# Eliminating a floating tungsten line between two driven lines

## Problem

Three parallel tungsten (W) lines of length $L$ = 100 µm lie above a grounded plane, which defines zero potential. The outer lines, 1 and 2, are signal wires driven by voltage sources. The middle line, 3, is dummy fill: it is connected to nothing and carries zero net charge.

Treat each line as an equipotential in electrostatic equilibrium, embedded in a linear, insulating dielectric. Each pair of conductors is joined by a branch capacitance $K=kL$. The values of $k$ below are assumed parameters, so the numerical results belong to this model.

| Branch | Symbol | Assumed $k$ (pF/m) |
|---|---|---|
| Each signal wire to ground | $k_g$ | 50 |
| Each signal wire to the fill | $k_c$ | 80 |
| Wire 1 directly to wire 2 | $k_d$ | 5 |
| Fill to ground | $k_f$ | 40 |

**(a)** Derive the effective capacitance matrix of the signal wires for any number of neutral floating conductors.

**(b)** Show how the total capacitances and couplings compare with those obtained when the same fill is grounded.

**(c)** Evaluate both quantities for the three lines.

**(d)** With $V_0$ = 0.8 V, find the fill potential and the signal charges for $(V_1,V_2)=(V_0,0)$, $(V_0,V_0)$ and $(V_0,-V_0)$.

## Solution

### Step 1. Build the capacitance matrix

Let $K_{ij}=K_{ji}\ge 0$ be the branch between conductors $i$ and $j$, and let $K_{i0}>0$ be the branch from $i$ to ground. Adding the charges on all branches attached to conductor $i$ gives

$$Q_i=K_{i0}V_i+\sum_{j\ne i}K_{ij}(V_i-V_j).$$

> **Predict.** When this is written as $Q=CV$, what sign do the off-diagonal entries of $C$ have?

They are negative or zero. Collecting the coefficient of each potential gives the Maxwell capacitance matrix:

$$C_{ii}=K_{i0}+\sum_{j\ne i}K_{ij},\qquad C_{ij}=-K_{ij}\quad(i\ne j).$$

This matrix is symmetric, and its quadratic form is

$$V^{\mathsf T}CV=\sum_i K_{i0}V_i^2+\sum_{i<j}K_{ij}(V_i-V_j)^2.$$

The right side is positive for every nonzero $V$. Hence $C$ and each of its diagonal blocks are positive definite and invertible.

### Step 2. Eliminate the fill

Group the conductors into signal wires $S$ and fill $F$:

$$\begin{pmatrix}Q_S\\Q_F\end{pmatrix}=\begin{pmatrix}C_{SS}&C_{SF}\\C_{FS}&C_{FF}\end{pmatrix}\begin{pmatrix}V_S\\V_F\end{pmatrix}.$$

Grounding the fill sets $V_F=0$, which leaves $Q_S=C_{SS}V_S$.

> **Predict.** What condition replaces $V_F=0$ when the fill floats, and which block row determines its potential?

Each floating conductor keeps its zero charge, so $Q_F=0$. The second row becomes $C_{FS}V_S+C_{FF}V_F=0$, with the solution

$$V_F=-C_{FF}^{-1}C_{FS}V_S.$$

Substitution into the first row gives $Q_S=C_{\mathrm{eff}}V_S$, where

$$\boxed{C_{\mathrm{eff}}=C_{SS}-D,\qquad D=C_{SF}\,C_{FF}^{-1}\,C_{FS}.}$$

This answers (a): $C_{\mathrm{eff}}$ is the Schur complement of the block $C_{FF}$ in $C$.

### Step 3. Find the sign of the correction

Define the **total capacitance** of a signal wire as its charge per volt when the other signal wires are held at zero. It is a diagonal entry of $C_{SS}$ for grounded fill and of $C_{\mathrm{eff}}$ for floating fill. Define the **coupling** between two signal wires as the negative of the corresponding off-diagonal entry.

> **Predict.** The entries of $C_{SF}$ and $C_{FS}$ are nonpositive. What property of $C_{FF}^{-1}$ would fix the sign of every entry of $D$?

It suffices that $C_{FF}^{-1}$ has no negative entry. To prove this, let $C_{FF}x=b$, where every component of $b$ is nonnegative. Suppose that the smallest component of $x$, called $x_p$, is negative. Row $p$ reads

$$b_p=\Big(K_{p0}+\sum_{s\in S}K_{ps}\Big)x_p+\sum_{q\in F,\;q\ne p}K_{pq}(x_p-x_q).$$

The first term is negative and the remaining terms are nonpositive, contradicting $b_p\ge0$. Thus $x$ has no negative component. Choosing each unit vector in turn for $b$ makes $x$ each column of $C_{FF}^{-1}$, which completes the proof.

Every term in $D_{ij}$ is now a product of two nonpositive factors and one nonnegative factor, so $D_{ij}\ge0$. For signal wires $i\ne j$,

$$(C_{\mathrm{eff}})_{ii}=C_{ii}-D_{ii}\le C_{ii},$$

$$-(C_{\mathrm{eff}})_{ij}=K_{ij}+D_{ij}\ge K_{ij}.$$

This answers (b). Compared with the same fill grounded, neutral floating fill never raises a signal wire's total capacitance and never lowers the coupling between signal wires.

### Step 4. Insert the three lines

Multiplying each $k$ by $L$ gives $K_g$ = 5 fF, $K_c$ = 8 fF, $K_d$ = 0.500 fF and $K_f$ = 4 fF. In the order 1, 2, 3, the matrix is

$$C=\begin{pmatrix}C_{11}&-K_d&-K_c\\-K_d&C_{11}&-K_c\\-K_c&-K_c&C_{33}\end{pmatrix},$$

with

$$C_{11}=K_g+K_c+K_d=13.5\ \mathrm{fF},$$

$$C_{33}=K_f+2K_c=20\ \mathrm{fF}.$$

> **Predict.** The fill couples equally to both wires. Will the total capacitance fall by more than the coupling rises, by less, or by the same amount?

The amounts are the same. The block $C_{FF}$ is the single entry $C_{33}$, and both entries of $C_{SF}$ equal $-K_c$. All four entries of $D$ therefore equal

$$\Delta=\frac{K_c^2}{C_{33}}=\frac{(8\ \mathrm{fF})^2}{20\ \mathrm{fF}}=3.20\ \mathrm{fF}.$$

The total capacitance and coupling asked for in (c) are

$$\boxed{C_{\mathrm{tot}}=C_{11}-\Delta=10.3\ \mathrm{fF},\qquad C_{\mathrm{cpl}}=K_d+\Delta=3.70\ \mathrm{fF}.}$$

Relative to grounded fill, the total capacitance falls by 23.7 % and the coupling is multiplied by 7.4.

> **Predict.** Hold wire 2 at zero. Which series and parallel combination should reproduce $C_{\mathrm{tot}}$?

Wire 1 reaches zero potential directly through $K_g$ and $K_d$. It also reaches it through $K_c$ in series with the fill's other two branches, whose parallel sum is $K_f+K_c$. Hence

$$C_{\mathrm{tot}}=K_g+K_d+\frac{K_c(K_f+K_c)}{K_f+2K_c}=10.3\ \mathrm{fF},$$

in agreement with the Schur complement.

Compared with grounded fill, floating fill lowers the total capacitance and raises the coupling by the same amount $\Delta$, shown here as $k_f$ varies with $K_g$ = 5 fF, $K_c$ = 8 fF and $K_d$ = 0.500 fF held fixed. For $k_f\ll 2k_c$ = 160 pF/m, the shift approaches its largest value, $K_c/2$ = 4 fF, and the assumed $k_f$ = 40 pF/m gives 80 % of that. For $k_f\gg 2k_c$, the branch to ground holds the fill near zero potential, and the curves approach the grounded values $C_{11}$ and $K_d$.

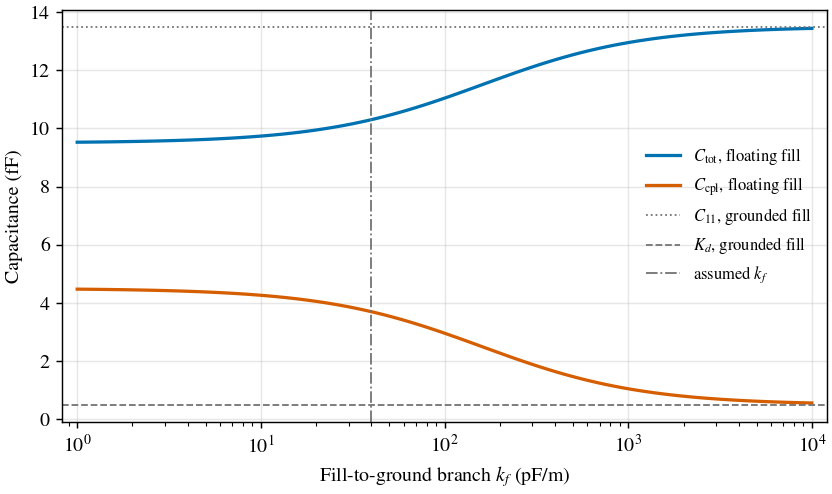

### Step 5. Drive the wires

For one floating line, the potential from Step 2 reduces to

$$V_3=\frac{K_c}{C_{33}}(V_1+V_2)=0.400\,(V_1+V_2).$$

The signal charges are

$$Q_1=C_{\mathrm{tot}}V_1-C_{\mathrm{cpl}}V_2,\qquad Q_2=C_{\mathrm{tot}}V_2-C_{\mathrm{cpl}}V_1.$$

For grounded fill, replace $C_{\mathrm{tot}}$ by $C_{11}$ and $C_{\mathrm{cpl}}$ by $K_d$.

> **Predict.** For which of the three drive patterns are the charges the same with floating and grounded fill?

Subtracting the two cases gives, for either wire,

$$Q_i^{\mathrm{floating}}-Q_i^{\mathrm{grounded}}=-\Delta\,(V_1+V_2).$$

The difference vanishes for $(V_0,-V_0)$. That pattern leaves the floating line at zero potential, so connecting it to ground moves no charge.

For the pattern $(V_0,0)$ with floating fill,

$$Q_1=(10.3\ \mathrm{fF})(0.8\ \mathrm{V})=8.24\ \mathrm{fC},$$

$$Q_2=-(3.70\ \mathrm{fF})(0.8\ \mathrm{V})=−2.96\ \mathrm{fC}.$$

The same formulas complete the answer to (d):

| $(V_1,V_2)$ | Floating $V_3$ (V) | Floating $Q_1$ (fC) | Floating $Q_2$ (fC) | Grounded $Q_1$ (fC) | Grounded $Q_2$ (fC) |
|---|---|---|---|---|---|
| $(V_0,0)$ | 0.320 | 8.24 | −2.96 | 10.8 | −0.400 |
| $(V_0,V_0)$ | 0.640 | 5.28 | 5.28 | 10.4 | 10.4 |
| $(V_0,-V_0)$ | 0 | 11.2 | −11.2 | 11.2 | −11.2 |

When wire 1 alone is raised from zero to $V_0$, its source delivers 2.56 fC less charge with floating fill than with grounded fill. The source holding wire 2 at zero must withdraw that same amount, $\Delta\,V_0$, in addition to the charge it withdraws with grounded fill.